\textbf{Student:} Why should one thick patch waste fluorine?

\textbf{Lecturer:} Losses continue while it clears. Take a well-mixed volume $V$ with F density $n$, initially zero, and constant supply $Q$ atoms per second. Pumping and recombination remove $Ln$, with $L$ constant even as walls clear. Coated surface consumes $kn$ per unit area. The film holds $\rho$ Si atoms per volume, each taking $\nu$ F atoms. Coated points recede by a common depth $x$:
\begin{equation}
V\dot n=Q-Ln-kA(x)n,\qquad \nu\rho\,\dot x=kn.
\end{equation}
Here $A(x)$ is the area initially thicker than $x$, so $A(0)=A_0$ and $\int_0^{h_{\max}}A\,dx=A_0h_{\rm mean}$. Film products take $N=\nu\rho A_0h_{\rm mean}$ atoms of F. Stopping at the last clearing, time $t_c$, gives the utilisation $U=N/(Qt_c)$.

\textbf{Student:} That is too many parameters.

\textbf{Lecturer:} Set $t_0=N/Q$, $\tau=t/t_0$, $y=Ln/Q$, $\xi=x/h_{\rm mean}$ and $a=A/A_0$. Besides the profile $a(\xi)$, three dimensionless groups remain:
\begin{equation}
\lambda=\frac{L}{kA_0},\qquad r=\frac{h_{\max}}{h_{\rm mean}}\ge1,\qquad \epsilon=\frac{V}{Lt_0}.
\end{equation}
With primes for $d/d\tau$, the balances become $\epsilon y'=1-y-ay/\lambda$ and $y=\lambda\xi'$. Substituting and integrating,
\begin{equation}\label{eq:balance}
\epsilon y=\tau-\lambda\xi-g(\xi),\qquad g(\xi)=\int_0^\xi a(u)\,du.
\end{equation}
At the endpoint $\xi=r$, $g=1$, $\tau=1/U$ and $y=y_c$, so
\begin{equation}
\frac1U=1+\lambda r+\epsilon y_c.
\end{equation}
The terms count film products, losses and fluorine left in the gas. Since $y$ cannot rise through 1, the limit $\epsilon\to0$ is
\begin{equation}
U_0=\frac{1}{1+\dfrac{L}{kA_0}\dfrac{h_{\max}}{h_{\rm mean}}}.
\end{equation}

\textbf{Student:} How can the profile's shape vanish?

\textbf{Lecturer:} The thickest point fixes the exposure, $\int n\,dt=\nu\rho h_{\max}/k$, and hence the loss. Geometric series give
\begin{equation}
U_0\simeq\begin{cases}1-\lambda r,&\lambda r\ll1,\\ (\lambda r)^{-1}-(\lambda r)^{-2},&\lambda r\gg1.\end{cases}
\end{equation}
The crossover is $\lambda r=1$. Far below it, $t_c\simeq t_0$, set by the mean thickness; far above, $t_c\simeq\nu\rho Lh_{\max}/(kQ)$, set by the maximum.

\textbf{Student:} Then small $\lambda$ makes non-uniformity harmless.

\textbf{Lecturer:} Until $r$ approaches $1/\lambda$. Relative to a uniform film,
\begin{equation}
\frac{U_0(r)}{U_0(1)}=\frac{1+\lambda}{1+\lambda r}=1-\frac{\lambda(r-1)}{1+\lambda}+O\big((r-1)^2\big).
\end{equation}
Utilisation halves at $r=2+1/\lambda$ and falls as $1/r$ for $\lambda r\gg1$.

\textbf{Student:} Surely the supply rate matters too.

\textbf{Lecturer:} Through $\epsilon\propto Q$. For small $\epsilon$, $y$ relaxes to $\lambda/(\lambda+a)$, so
\begin{equation}
\frac1U\simeq1+\lambda r+\frac{\epsilon\lambda}{\lambda+a_c},
\end{equation}
where $a_c$ is the coated fraction just before the endpoint. For large $\epsilon$, fluorine accumulates: Eq.~\eqref{eq:balance} reduces to $\epsilon\lambda\xi'\simeq\tau$, giving $\xi\simeq\tau^2/(2\epsilon\lambda)$. Insert this into the dropped terms $\lambda\xi+g$, integrate to the endpoint and expand:
\begin{equation}
\frac1U\simeq\sqrt{2\epsilon\lambda r}+\frac{\lambda r}{3}+\int_0^1g(rs^2)\,ds.
\end{equation}
The leading terms of the two regimes cross at $\epsilon_*=(1+\lambda r)^2/(2\lambda r)$.

\textbf{Student:} Where does a large panel chamber lie?

\textbf{Lecturer:} For a model amorphous Si film, assume $\nu$ = 4 (product SiF$_4$), $\rho$ = 5 × 10²² cm$^{-3}$, $k$ = 0.5 m/s, $h_{\rm mean}$ = 500 nm and $h_{\max}$ = 1500 nm. For the chamber, assume $A_0$ = 10 m$^2$, $V$ = 2 m$^3$, $L$ = 2 m$^3$/s and $Q$ = 10²² s$^{-1}$.

Then $t_0$ = 100 s, $\lambda$ = 0.40 and $r$ = 3.0, past the crossover at $1/\lambda$ = 2.5 but short of halving at 4.5. Also $\epsilon$ = 0.010, against $\epsilon_*$ = 2.0; leftover gas lowers $U$ by a fraction at most $\epsilon/(1+\lambda r)$ = 0.455\%. In this model, non-uniformity cuts $U_0$ from 0.714 to 0.455 and lengthens the clean from 140 s to 220 s.

Compared with this chamber, one with a tenth of its $\lambda$ tolerates far more non-uniformity, while one with ten times its $\lambda$ wastes most of the fluorine even on a uniform film. The curves show $U_0$ against $r$ for $\lambda$ = 0.040, 0.40 and 4.0, with the model film as a point just below the crossover line $U_0=1/2$, where $\lambda r=1$. The top curve reaches that line only at $r$ = 25; the bottom one starts at $U_0$ = 0.20 and falls nearly as $1/r$ throughout.

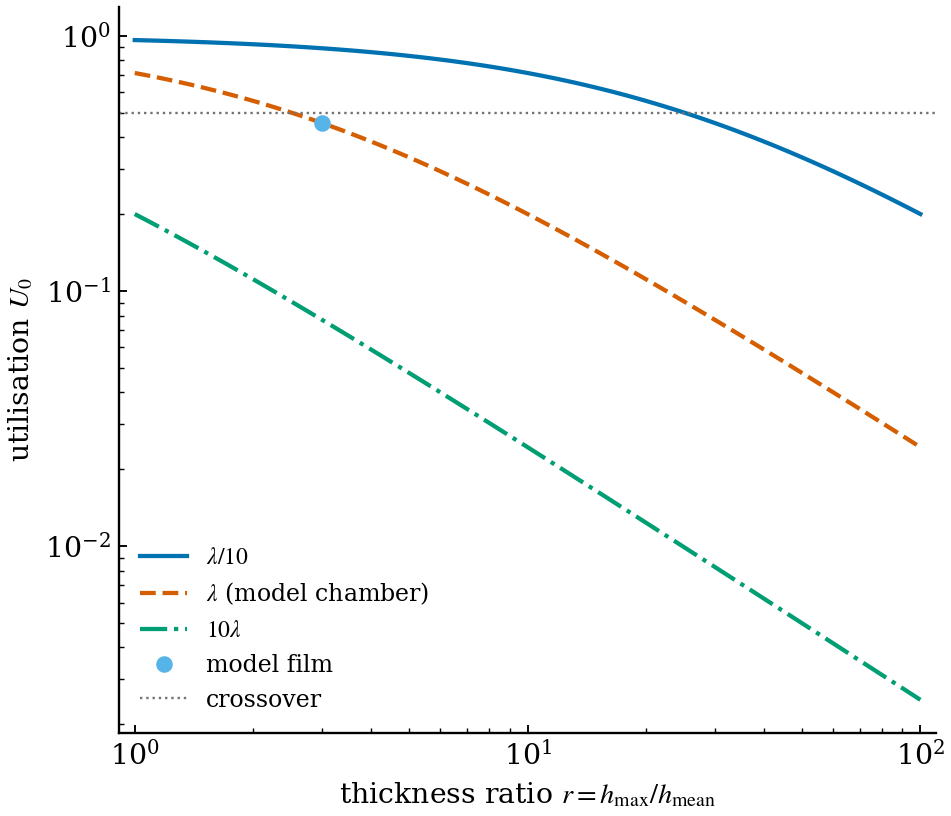

